Dear colleague,

A long silicon–germanium stripe that is being enriched by oxidation on a viscous buried oxide keeps a compressive stress across its width while the oxidation runs. If the oxide relaxes the stripe much faster than enrichment loads it, and the initial stress has decayed, the residual strain on the centre line is

$$
s_*=(1+\nu)\,\frac{m\,x\,v\,\eta\,L^2}{8\,M\,H^2\,h_g}. \tag{1}
$$

Here $L$ is the width of the stripe, $H$ its present thickness, $x$ its present germanium fraction, $v$ the speed at which its top surface recedes, and $m$ the lattice mismatch per unit germanium fraction. The buried oxide has thickness $h_g$ and viscosity $\eta$. The film has Young's modulus $E$, Poisson's ratio $\nu$ and plane-strain modulus $M=E/(1-\nu^2)$. By residual strain I mean the transverse compressive stress divided by $M$; equation (4) below converts it into the elastic strain of the lattice.

I derive (1) first from the stress history of the film and then from the flow field of the oxide. After that I set out what each route assumes and put in numbers for your stripe.

## Common ground

Let $y$ run across the stripe, from $-L/2$ to $L/2$, and let $z$ run upward from the rigid substrate, so that the oxide fills $0<z<h_g$. Tensile stresses and strains are positive, and stresses are counted from the ambient pressure. The temperature is constant, inertia is left out and strains are small.

Oxidation removes silicon from the top of the film at constant speed, so $H=H_0-vt$, while $L$ stays fixed. All the germanium remains in the film and is spread uniformly through it. Then $xH=x_0H_0$, where the subscript 0 marks the start, and

$$
\frac{dx}{dt}=\frac{xv}{H}. \tag{2}
$$

I take the stress-free lattice spacing to be that of silicon multiplied by $1+mx$. The mismatch $mx$ therefore grows at the rate $mxv/H$.

The film is a flat, isotropic, elastic membrane without dislocations and without vertical stress. Let $u(y,t)$ be its transverse displacement, counted from the state in which it has the in-plane spacing of silicon. The stripe is so long that its length is held at that spacing. The elastic strains along and across the stripe are then

$$
e_\parallel=-mx,\qquad e_\perp=\partial_y u-mx .
$$

Hooke's law gives the transverse stress $\sigma=M(e_\perp+\nu e_\parallel)$. The residual strain $s=-\sigma/M$ is thus

$$
s=(1+\nu)\,mx-\partial_y u. \tag{3}
$$

The transverse stress vanishes when the stripe has widened by $(1+\nu)mx$. Of this, $mx$ is the mismatch itself, and $\nu mx$ is the Poisson expansion caused by holding the length. So $s$ is the part of that widening which has yet to take place. In terms of $s$, the transverse elastic strain and the longitudinal stress are

$$
e_\perp=\nu mx-s,\qquad \sigma_\parallel=-Emx-\nu Ms. \tag{4}
$$

By (2), the widening needed for zero transverse stress grows at the rate

$$
q=(1+\nu)\,\frac{mxv}{H}. \tag{5}
$$

## First route: the stress history of the film

In this route the oxide is represented by a friction law. Each column of it is taken to be in simple shear, with a velocity that rises linearly from zero at the substrate to $\partial_t u$ at the film. It then pulls on the film with a force $-\eta\,\partial_t u/h_g$ per unit area.

A slice of film of width $dy$ also feels the difference of the membrane force $H\sigma$ between its two faces. Since $H$ does not depend on $y$, equilibrium requires

$$
H\,\partial_y\sigma=\frac{\eta}{h_g}\,\partial_t u ,
\qquad\text{or}\qquad
\partial_t u=-D\,\partial_y s,\qquad D=\frac{MHh_g}{\eta}.
$$

Differentiate (3) with respect to time and insert this velocity. The result is a diffusion equation with a source:

$$
\partial_t s=D\,\partial_y^2 s+q. \tag{6}
$$

The edges are free, so $s=0$ at $y=\pm L/2$. I start the film with $u=0$, so that $s$ has the uniform initial value $s_i=(1+\nu)mx_0$. Both $D$ and $q$ change as the film thins, and I keep that dependence.

The even functions that vanish at the edges are $\cos(n\pi y/L)$ with odd $n$. Inside the stripe a constant has the expansion

$$
1=\sum_{n\ \mathrm{odd}}c_n\cos\frac{n\pi y}{L},\qquad c_n=\frac{4\,(-1)^{(n-1)/2}}{n\pi}.
$$

The source and the initial value are both uniform, so write $s=\sum c_n b_n(t)\cos(n\pi y/L)$. Equation (6) separates into

$$
\frac{db_n}{dt}=q-\frac{n^2}{\tau}\,b_n,\qquad \tau=\frac{L^2}{\pi^2D}=\frac{\eta L^2}{\pi^2MHh_g}, \tag{7}
$$

with $b_n(0)=s_i$. The time $\tau$ is the longest relaxation time of the stripe at its present thickness.

Two pure numbers describe the run. The first is the ratio of the relaxation time to the enrichment time $H/v$, and the second counts the relaxation times that have elapsed:

$$
\lambda=\frac{\tau v}{H},\qquad
\theta=\int_0^t\frac{dt'}{\tau(t')}=\frac12\left(\frac1{\lambda_0}-\frac1\lambda\right).
$$

The last form follows from $1/\tau\propto H$ and $dt=-dH/v$, which also show that $\lambda\propto H^{-2}$. With the integrating factor $e^{n^2\theta}$, equation (7) gives

$$
b_n=s_i\,e^{-n^2\theta}+\int_0^\theta q'\tau'\,e^{-n^2(\theta-\theta')}\,d\theta',
$$

where a prime marks the value at an earlier time.

Put $\xi=\theta-\theta'$. The expression for $\theta$ gives $2\xi=1/\lambda'-1/\lambda$, so the earlier thickness obeys $H'^2=H^2(1+2\lambda\xi)$. Because $q\propto H^{-2}$ and $\tau\propto H^{-1}$, we have $q'\tau'=q\tau\,(1+2\lambda\xi)^{-3/2}$. Summing the modes at $y=0$ gives the central value at any time:

$$
s_c=s_i\,G(\theta)+q\tau\int_0^\theta\frac{G(\xi)\,d\xi}{(1+2\lambda\xi)^{3/2}},
\qquad
G(\xi)=\sum_{n\ \mathrm{odd}}c_n\,e^{-n^2\xi}. \tag{8}
$$

For $\xi>0$ the terms of $G$ alternate in sign and decrease in size, so $0<G<(4/\pi)e^{-\xi}$. Integration term by term, with the known sums $\sum_{j\ge0}(-1)^j/(2j+1)^3=\pi^3/32$ and $\sum_{j\ge0}(-1)^j/(2j+1)^5=5\pi^5/(3\cdot2^9)$, gives

$$
\int_0^\infty G\,d\xi=\frac{\pi^2}{8},\qquad \int_0^\infty \xi\,G\,d\xi=\frac{5\pi^4}{384}.
$$

For small $\lambda$ and large $\theta$ the integral in (8) tends to the first of these, and the initial term dies away. What remains is

$$
s_*=\frac{\pi^2}{8}\,q\tau=\frac{qL^2}{8D}=\frac{\pi^2}{8}\,(1+\nu)\,mx\,\lambda . \tag{9}
$$

Inserting (5) and the definition of $D$ turns this into (1).

Equation (8) also bounds the distance from that limit. The function $(1+2\lambda\xi)^{-3/2}$ is decreasing and convex, so it lies between its tangent $1-3\lambda\xi$ and 1. Use these two bounds in the integral, together with the two moments of $G$ and the exponential bound on its tail. Dividing by $s_*$ gives

$$
1-\frac{5\pi^2}{16}\,\lambda-\frac{32}{\pi^3}\,e^{-\theta}
\;\le\;\frac{s_c}{s_*}\;\le\;
1+\frac{4}{\pi}\,\frac{s_i}{s_*}\,e^{-\theta}. \tag{10}
$$

Hence (1) holds when $\lambda\ll1$, $e^{-\theta}\ll1$ and $s_ie^{-\theta}\ll s_*$. The term in $\lambda$ is a lag: $s_*$ rises as $H^{-3}$, and the stress responds to the smaller values of the recent past.

## Second route: oxide flow and virtual power

Here I use neither the friction law nor the diffusion equation. I prescribe the motion of the film, solve for the two-dimensional flow beneath it, and find the force that this flow demands.

By (3), the film velocity $U=\partial_t u$ obeys $\partial_yU=q-\partial_t s$. Take fast relaxation to mean $|\partial_t s|\ll q$: the stripe widens at the rate at which its width of zero transverse stress grows. The centre line is at rest by symmetry, so

$$
U=qy .
$$

The oxide is an incompressible Newtonian fluid with velocity $(V_y,V_z)$ and pressure $p$. It obeys the Stokes equations $\nabla p=\eta\nabla^2\mathbf V$ and sticks to both the substrate and the film. Since the driving velocity is proportional to $y$, I seek a flow of the form

$$
V_y=y\,f'(z),\qquad V_z=-f(z),
$$

where primes now denote derivatives with respect to $z$. This form conserves volume for any $f$. Taking the curl of the Stokes equations gives $f''''=0$, so $f$ is a cubic. No slip at the substrate requires $f(0)=f'(0)=0$, which leaves $f=Az^2+Bz^3$.

The horizontal Stokes equation now reads $\partial_yp=6\eta By$. A nonzero $B$ would put a normal load varying as $y^2$ on the underside of the film. A flat membrane with a free upper surface carries no normal load, so $B=0$. No slip at the film requires $f'(h_g)=q$, which fixes $A=q/(2h_g)$. Thus

$$
V_y=\frac{q\,y\,z}{h_g},\qquad V_z=-\frac{q\,z^2}{2h_g}. \tag{11}
$$

The vertical Stokes equation gives $\partial_zp=-\eta q/h_g$. The constant of integration follows from the vanishing of the normal stress $-p+2\eta\,\partial_zV_z$ at $z=h_g$, and the pressure is $p=-\eta q\,(1+z/h_g)$. The stress tensor $T$ of the oxide then has the components

$$
T_{yy}=\eta q\left(1+\frac{3z}{h_g}\right),\qquad
T_{zz}=\eta q\left(1-\frac{z}{h_g}\right),\qquad
T_{yz}=\frac{\eta q\,y}{h_g}. \tag{12}
$$

The vertical velocity in (11) does not depend on $y$, so the film stays flat as it sinks. The oxide thins at the relative rate $q/2$. Its relative change of thickness is therefore of the order of the strain, and $h_g$ may be held fixed in a small-strain result.

To find the force in the film, cut out the block of film and oxide that lies between a plane $y=y_c$ and the edge $y=L/2$. Let $P(y_c)$ be the compressive force in the film at the cut, per unit length of stripe. Give the block a horizontal virtual velocity equal to a constant $w$ in the film and to $wz/h_g$ in the oxide. For a body in equilibrium, the principle of virtual power equates the power of the external forces to that of the internal stresses.

The force at the cut supplies the power $Pw$. The base does not move, and the top and the edge of the film are free. The normal stresses on the two vertical faces of the oxide supply equal and opposite powers, because $T_{yy}$ does not depend on $y$. The shear stresses on those faces act at right angles to the virtual velocity and supply none.

Inside the block, the film moves rigidly and absorbs no virtual power. The oxide has the uniform virtual shear rate $w/h_g$. The balance is therefore

$$
P(y_c)\,w=\int_{y_c}^{L/2}\!\int_0^{h_g}T_{yz}\,\frac{w}{h_g}\,dz\,dy
=\frac{\eta q\,w}{2h_g}\left(\frac{L^2}{4}-y_c^2\right).
$$

The stress $\sigma=-P/H$ is a parabola across the stripe, with the central value

$$
\sigma_*=-\frac{\eta qL^2}{8Hh_g}=-(1+\nu)\,\frac{m\,x\,v\,\eta\,L^2}{8H^2h_g}. \tag{13}
$$

Dividing by $-M$ gives (1) again. Young's modulus is absent from (13): in this limit the stress is the one needed to drive the oxide at the rate that enrichment sets.

The real power balance checks the force. The widening film delivers, per unit length of stripe,

$$
\int_{-L/2}^{L/2}P\,q\,dy=\frac{\eta q^2L^3}{12h_g}.
$$

The flow (11) dissipates $\eta q^2(y^2+4z^2)/h_g^2$ per unit volume. The first term, due to shear, integrates to the power just found. The second, due to stretching, integrates to $\tfrac43\eta q^2Lh_g$, which equals the power of the stresses (12) on the two side faces of the oxide. The ratio of the second part to the first is $16h_g^2/L^2$.

## What each route assumes

**Both routes** rest on the common ground. The germanium is conserved and uniform, the sidewalls do not oxidise, and the mismatch is linear in $x$. The film stays solid, flat and free of dislocations, with its length held and with constant $E$, $\nu$ and $m$. The buried oxide has a single constant viscosity and does not slip. The oxide that grows on top exerts no force on the film, and no force acts on the film's edges. The membrane description and the treatment of the edges are adopted for $H\ll L$ and $h_g\ll L$. Since these premises are shared, the agreement of the routes does not test them.

**The first route** adds the friction law, imposed at every point up to the edges and at every time, including the initial transient. It also needs an initial state. It makes no assumption about the ratio of the two rates until the last step. It therefore gives the whole history (8), and the bounds (10) say how fast the relaxation must be, and how long the run, for (1) to reach a chosen accuracy within the model.

**The second route** assumes fast relaxation from the outset, in the form $|\partial_t s|\ll q$. It also assumes that the flow (11) extends to the edges, which means that the surroundings supply the stresses (12) on the two side faces of the oxide. In return it derives the friction law for a uniformly widening film, since (12) gives $T_{yz}=\eta U/h_g$. It needs no initial state and says nothing about the transient.

The second route can check its own premise. Its result grows as $H^{-3}$, so $ds_*/dt=3vs_*/H$, and

$$
\frac{1}{q}\,\frac{ds_*}{dt}=\frac{3\,v\,\eta L^2}{8MH^2h_g}=\frac{3\pi^2}{8}\,\lambda .
$$

The premise is thus consistent when $\lambda\ll1$, the same condition on the rates that the first route found.

## Your stripe

Take a Si$_{1-x}$Ge$_x$ stripe with $x_0$ = 0.2 and $L$ = 1000 nm on 100 nm of buried oxide, oxidised at 1100 °C. The temperature enters through the material parameters and the recession speed. For these I assume round model values: $\eta$ = 10¹² Pa s, $v$ = 0.003 nm/s, $E$ = 130 GPa, $\nu$ = 0.28 and $m$ = 0.04. I also assume a starting thickness $H_0$ = 50 nm. All the results below belong to this model.

These values give $M$ = 141 GPa, an initial relaxation time of 144 s and an initial enrichment time of 1.67 × 10⁴ s, so that $\lambda_0$ = 0.00862. Three stages of the run follow.

| Germanium fraction $x$ | 0.25 | 0.3 | 0.4 |
|---|---|---|---|
| Thickness $H$ (nm) | 40 | 33.3 | 25 |
| Elapsed time (s) | 3330 | 5560 | 8330 |
| $\lambda$ | 0.0135 | 0.0194 | 0.0345 |
| $\theta$ | 20.9 | 32.2 | 43.5 |
| $s_*$ from (1) (%) | 0.0213 | 0.0368 | 0.0871 |
| $-\sigma_*$ from (13) (MPa) | 30 | 51.8 | 123 |
| $s_c/s_*$ from (8) | 0.961 | 0.945 | 0.909 |
| Lower bound from (10) | 0.958 | 0.940 | 0.894 |

The largest exponential term in (10) at any of these stages is 5.2 × 10⁻⁸, so the shortfall of $s_c$ below $s_*$ comes from the lag. It grows during the run because $\lambda$ rises as the film thins. For a stripe of width 3000 nm, with everything else unchanged, the last stage has $\lambda$ = 0.310 and $\theta$ = 4.83. Equation (8) then gives $s_c/s_*$ = 0.59, so for that width you should use (8) in place of (1).

The plot below follows the central residual strain through the run, from the full history (8) and from the limit (1), for the widths 1000 nm and 3000 nm with all other values as above. Both stripes start from $s_i$ = 1.02 %, but the narrow one sheds this strain early and then runs just below $s_*$. The wide one keeps its initial strain much longer, crosses $s_*$ and then lags increasingly far behind it.

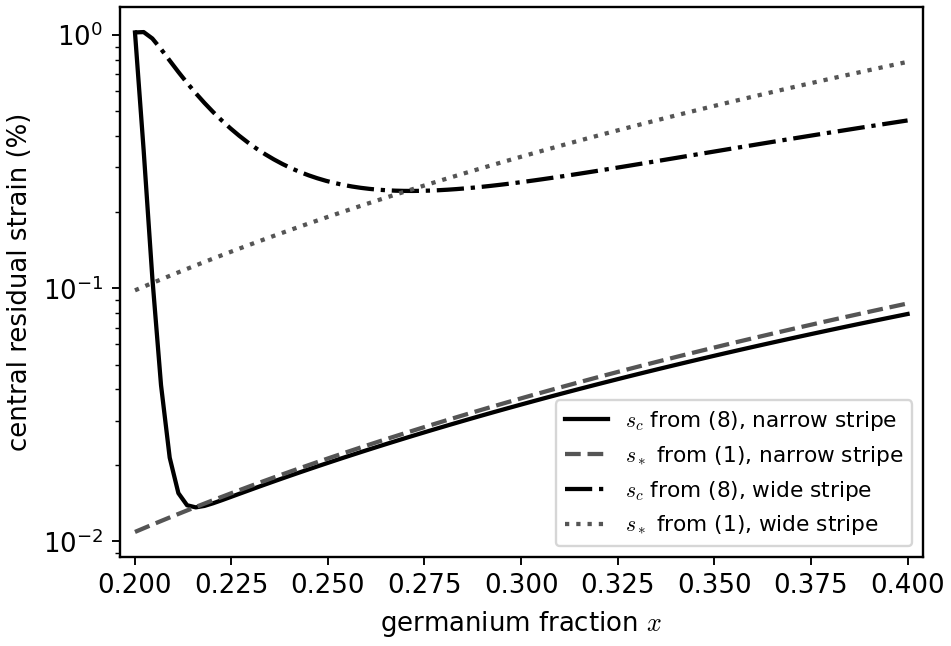

To compare with a lattice measurement, convert with (4). At the last stage of the narrow stripe, (8) gives a central residual strain of 0.0792 %, against 2.05 % for a film that could not widen at all. The transverse stress is compressive, of magnitude 112 MPa. The transverse elastic strain is nevertheless tensile, $e_\perp$ = 0.369 %, because the Poisson term $\nu mx$ exceeds $s_c$. Along the stripe the lattice remains compressed by 1.60 %, under a compressive stress of 2.11 GPa.

These values hold at the oxidation temperature while the surface is receding. If you stop the oxidation and hold the temperature, $q$ vanishes in (7) and each mode decays as $e^{-n^2t/\tau}$, with $t$ counted from the stop and $\tau$ = 287 s at the last stage. The transverse stress then goes to zero, the transverse elastic strain rises to $\nu mx$ = 0.448 %, and the longitudinal strain stays at $-mx$.